\section*{Apparent Curie--Weiss law of a film with a dead layer}

\subsection*{Statement}

A planar film of total thickness $t$ consists of an interior of relative permittivity $\varepsilon_b(T)$ in series with a dead layer of thickness $t_d<t$ (both interfaces together) and constant relative permittivity $k_d>0$. The layers are uniform, insulating, of fixed thickness and without free charge, and the electrodes are ideal conductors. Permittivities are static small-signal values at zero bias. The apparent permittivity is defined through the capacitance per area, $c_A=\varepsilon_0\varepsilon_{\mathrm{app}}/t$.

At temperatures where the interior obeys $\varepsilon_b=C/(T-T_0)$, with Curie constant $C>0$ and Weiss temperature $T_0$,
\begin{equation}\label{eq:cw}
\varepsilon_{\mathrm{app}}=\frac{C'}{T-T_0'},\qquad
C'=\frac{C\,t}{t-t_d},\qquad
T_0'=T_0-\frac{C\,t_d}{k_d\,(t-t_d)} .
\end{equation}
If the interior is a quantum paraelectric, described by the oscillator model given below with a saturation temperature $T_1>2T_0$, the same $C'$ and $T_0'$ apply, but $T$ is replaced by an effective temperature $\Theta$:
\begin{equation}\label{eq:q}
\varepsilon_{\mathrm{app}}=\frac{C'}{\Theta(T)-T_0'},\qquad
\Theta(T)=\frac{T_1}{2}\coth\frac{T_1}{2T}.
\end{equation}
Equation~\eqref{eq:q} goes over into Eq.~\eqref{eq:cw} for $T\gg T_1$ and saturates at $C'/(T_1/2-T_0')$ as $T\to0$. Using Eq.~\eqref{eq:cw} in the saturation regime is the error of the attempt below.

\subsection*{Model film}

The example is a model of a (Ba,Sr)TiO$_3$ capacitor film of thickness $t=30$~nm, taken at the SrTiO$_3$ end of the composition range, between IrO$_2$ electrodes treated as ideal conductors. The assumed parameters of the interior are $C=80000$~K, $T_0=30$~K and $T_1=80$~K, and it is taken to remain paraelectric, with $\varepsilon_b>0$, at every temperature. The assumed dead layer has $t_d=2$~nm and $k_d=50$. All numerical results belong to this model and are not data on the materials. The quantity sought is the capacitance per area at $T=4$~K.

\subsection*{Wrong attempt}

\textbf{The following argument and its answer are wrong.} Take for the SrTiO$_3$-like interior the Curie--Weiss law at all temperatures,
\begin{equation}\label{eq:w1}
\varepsilon_b=\frac{C}{T-T_0}\qquad\text{down to } T=4\ \mathrm{K}\qquad\text{(wrong)}.
\end{equation}
Add the reciprocal capacitances of the two layers:
\begin{equation}\label{eq:w2}
\frac{t}{\varepsilon_{\mathrm{app}}}=\frac{(t-t_d)(T-T_0)}{C}+\frac{t_d}{k_d}.
\end{equation}
This has the form of Eq.~\eqref{eq:cw}, with $C'=85714$~K and $T_0'=-84.3$~K. Since $T_0'$ is negative, the formula has no pole at any positive temperature. The attempt takes this as permission to evaluate it at $4$~K and finds
\begin{equation}\label{eq:w3}
\varepsilon_{\mathrm{app}}=971,\qquad c_A=0.287\ \mathrm{F/m^2}\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

\emph{The film has more capacitance than its dead layer alone.} Two positive capacitances in series give less than either of them, so a paraelectric interior requires
\begin{equation}\label{eq:max}
\varepsilon_{\mathrm{app}}<\varepsilon_{\max}=\frac{k_d\,t}{t_d}=750.
\end{equation}
The answer in Eq.~\eqref{eq:w3} breaks this bound. The share of the applied voltage across the dead layer is $\varepsilon_{\mathrm{app}}/\varepsilon_{\max}$, which would be 129\,\%. By Eq.~\eqref{eq:w2}, the bound is reached at $T=T_0$ and exceeded at every lower temperature.

\emph{The entropy of charging survives at absolute zero.} At displacement $D$, in linear response, charging adds $D^2/(2\varepsilon_0\varepsilon_{\mathrm{app}})$ to the Helmholtz free energy per volume of film. The isothermal entropy change per volume is therefore
\begin{equation}\label{eq:s}
\Delta s=-\frac{D^2}{2\varepsilon_0}\,\frac{d}{dT}\frac{1}{\varepsilon_{\mathrm{app}}}.
\end{equation}
The attempt gives $\Delta s=-D^2/(2\varepsilon_0C')$ at every temperature. For a system in internal equilibrium, the third law requires $\Delta s\to0$ as $T\to0$. No choice of finite $C'$ and $T_0'$ repairs this.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:w1}. At $4$~K it gives $\varepsilon_b=-3077$, contrary to the premise of a paraelectric interior. The series rule used in Eq.~\eqref{eq:w2} is correct, but its positive dead-layer term outweighs the negative interior term and leaves a positive sum. The negative $T_0'$ thus conceals the pole of Eq.~\eqref{eq:w1} at $T_0$. The range of validity of Eq.~\eqref{eq:cw} is inherited from the law of the interior and cannot be read from the position of the apparent pole.

\subsection*{Mended derivation}

\emph{Interior.} Let the interior contain $n$ harmonic oscillators per volume, whose frequency depends on the displacement as $\Omega(D)=\Omega_0\sqrt{1+gD^2}$ with $g>0$. Let the remaining field-dependent energy density be $-aD^2/2$. The parameters $n$, $g$, $a$ and $\Omega_0$ are independent of temperature. Summing the Boltzmann factors of the levels $\hbar\Omega(m+1/2)$, $m=0,1,2,\dots$, gives the partition function $1/[2\sinh(\hbar\Omega/2k_BT)]$ for each oscillator, and so the free energy density
\begin{equation}\label{eq:f}
f=-\frac{aD^2}{2}+nk_BT\,\ln\!\left[2\sinh\frac{\hbar\Omega(D)}{2k_BT}\right].
\end{equation}
The electric field is
\begin{equation}\label{eq:field}
E=\left(\frac{\partial f}{\partial D}\right)_T
=-aD+\frac{n\hbar}{2}\coth\!\left(\frac{\hbar\Omega}{2k_BT}\right)\frac{d\Omega}{dD}.
\end{equation}
To first order in $D$, $d\Omega/dD=\Omega_0gD$. With $T_1=\hbar\Omega_0/k_B$ this gives $E=(nk_Bg\,\Theta-a)D$, where $\Theta$ is the function in Eq.~\eqref{eq:q} and $k_B\Theta$ is the mean energy of one oscillator. Defining $C=1/(\varepsilon_0nk_Bg)$ and $T_0=a/(nk_Bg)$ yields the Barrett formula,
\begin{equation}\label{eq:barrett}
\frac{1}{\varepsilon_b}=\frac{\varepsilon_0E}{D}=\frac{\Theta(T)-T_0}{C}.
\end{equation}
Equation~\eqref{eq:w1} amounts to replacing the mean energy by its classical value $k_BT$, which falls to zero. The quantum mean energy falls to the zero-point value $k_BT_1/2$, so $\varepsilon_b$ stays positive when $T_1>2T_0$.

\emph{Stack.} Without free charge, $D$ is the same in both layers. Their voltages add to
\begin{equation}\label{eq:v}
V=\frac{D}{\varepsilon_0}\left(\frac{t-t_d}{\varepsilon_b}+\frac{t_d}{k_d}\right).
\end{equation}
Using $c_A=D/V$ and Eq.~\eqref{eq:barrett}, and factoring out the coefficient of $\Theta$,
\begin{equation}\label{eq:proof}
\frac{1}{\varepsilon_{\mathrm{app}}}
=\frac{t-t_d}{C\,t}\left[\Theta-T_0+\frac{C\,t_d}{k_d\,(t-t_d)}\right]
=\frac{\Theta-T_0'}{C'}.
\end{equation}
This proves Eq.~\eqref{eq:q}. The same algebra with $T$ in place of $\Theta$ proves Eq.~\eqref{eq:cw} for a Curie--Weiss interior.

\emph{Classical limit.} Put $x=T_1/(2T)$, so that $\Theta=Tx\coth x$. In the partial-fraction expansion
\begin{equation}\label{eq:pf}
\coth x=\frac1x+\sum_{m=1}^{\infty}\frac{2x}{x^2+\pi^2m^2}
\end{equation}
the sum is positive and smaller than $\sum_m 2x/(\pi^2m^2)=x/3$. Hence
\begin{equation}\label{eq:bound}
0<\Theta-T<\frac{T_1^2}{12\,T},
\end{equation}
and Eq.~\eqref{eq:q} approaches Eq.~\eqref{eq:cw} for $T\gg T_1$.

\emph{Removal of the symptoms.} Because $\varepsilon_b>0$, Eq.~\eqref{eq:max} holds at every temperature. The entropy change of Eq.~\eqref{eq:s} becomes
\begin{equation}\label{eq:s2}
\Delta s=-\frac{D^2}{2\varepsilon_0C'}\,\frac{d\Theta}{dT},\qquad
\frac{d\Theta}{dT}=\left(\frac{x}{\sinh x}\right)^2,
\end{equation}
which vanishes as $T\to0$.

\subsection*{Size of the error}

At $4$~K the model has $\Theta=40.0$~K and $\varepsilon_b=8000$. The correct result is
\begin{equation}\label{eq:right}
\varepsilon_{\mathrm{app}}=690,\qquad c_A=0.204\ \mathrm{F/m^2},
\end{equation}
with 92.0\,\% of the voltage across the dead layer. The attempt overestimates the capacitance, and with it the charge stored at a given small voltage, by 40.8\,\%.

For $T_0'<0$, as here, dividing Eq.~\eqref{eq:cw} by Eq.~\eqref{eq:q} gives the relative error at any positive temperature:
\begin{equation}\label{eq:err}
\delta=\frac{\varepsilon_{\mathrm{app}}^{\mathrm{CW}}}{\varepsilon_{\mathrm{app}}}-1=\frac{\Theta-T}{T-T_0'},
\end{equation}
where CW marks the Curie--Weiss value.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\Theta$ (K) & $\varepsilon_{\mathrm{app}}^{\mathrm{CW}}$, Eq.~\eqref{eq:cw} & $\varepsilon_{\mathrm{app}}$, Eq.~\eqref{eq:q} & $\delta$ (\%)\\
\hline
300 & 301.8 & 223.0 & 222.0 & 0.46\\
77 & 83.8 & 531.4 & 509.9 & 4.2\\
50 & 60.2 & 638.3 & 593.1 & 7.6\\
4 & 40.0 & 970.9 & 689.7 & 40.8\\
\hline
\end{tabular}
\end{center}

The rows at 77~K and 50~K satisfy Eq.~\eqref{eq:max} and are nevertheless in error, so passing that bound does not validate the Curie--Weiss form. Since $d\Theta/dT<1$, the numerator of Eq.~\eqref{eq:err} grows on cooling while the denominator shrinks. The error therefore rises monotonically towards $T_1/(2|T_0'|)$, which is 47.5\,\% for the model film.

Replacing $T$ by $\Theta$ turns Eq.~\eqref{eq:cw} into Eq.~\eqref{eq:q}, and the figure shows both against temperature for the model film, with $C'=85714$~K, $T_0'=-84.3$~K and $T_1=80$~K. The curves nearly coincide at 300~K and separate on cooling, well before the Curie--Weiss curve crosses the bound $\varepsilon_{\max}=750$ at $T_0=30$~K. The curve for the quantum paraelectric stays below the bound and saturates at $690$.

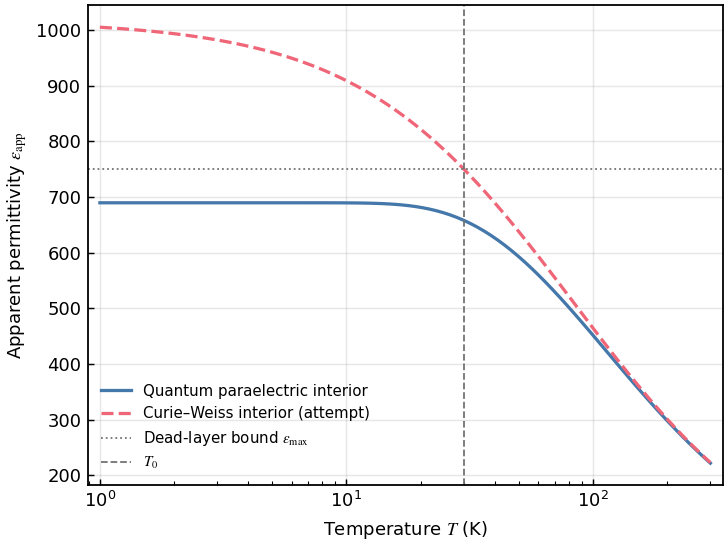

By Eq.~\eqref{eq:bound}, $\delta<T_1^2/[12\,T(T-T_0')]$. The error is thus below a tolerance $\eta$ whenever
\begin{equation}\label{eq:tstar}
T\ge T_\eta=\frac12\left[T_0'+\sqrt{T_0'^{\,2}+\frac{T_1^2}{3\eta}}\right].
\end{equation}
For a tolerance of 1\,\% in the model film, $T_\eta=192.6$~K, while solving $\delta=\eta$ numerically from Eq.~\eqref{eq:err} gives $192.3$~K. Below the latter temperature, Eq.~\eqref{eq:cw} misses the tolerance and Eq.~\eqref{eq:q} is required.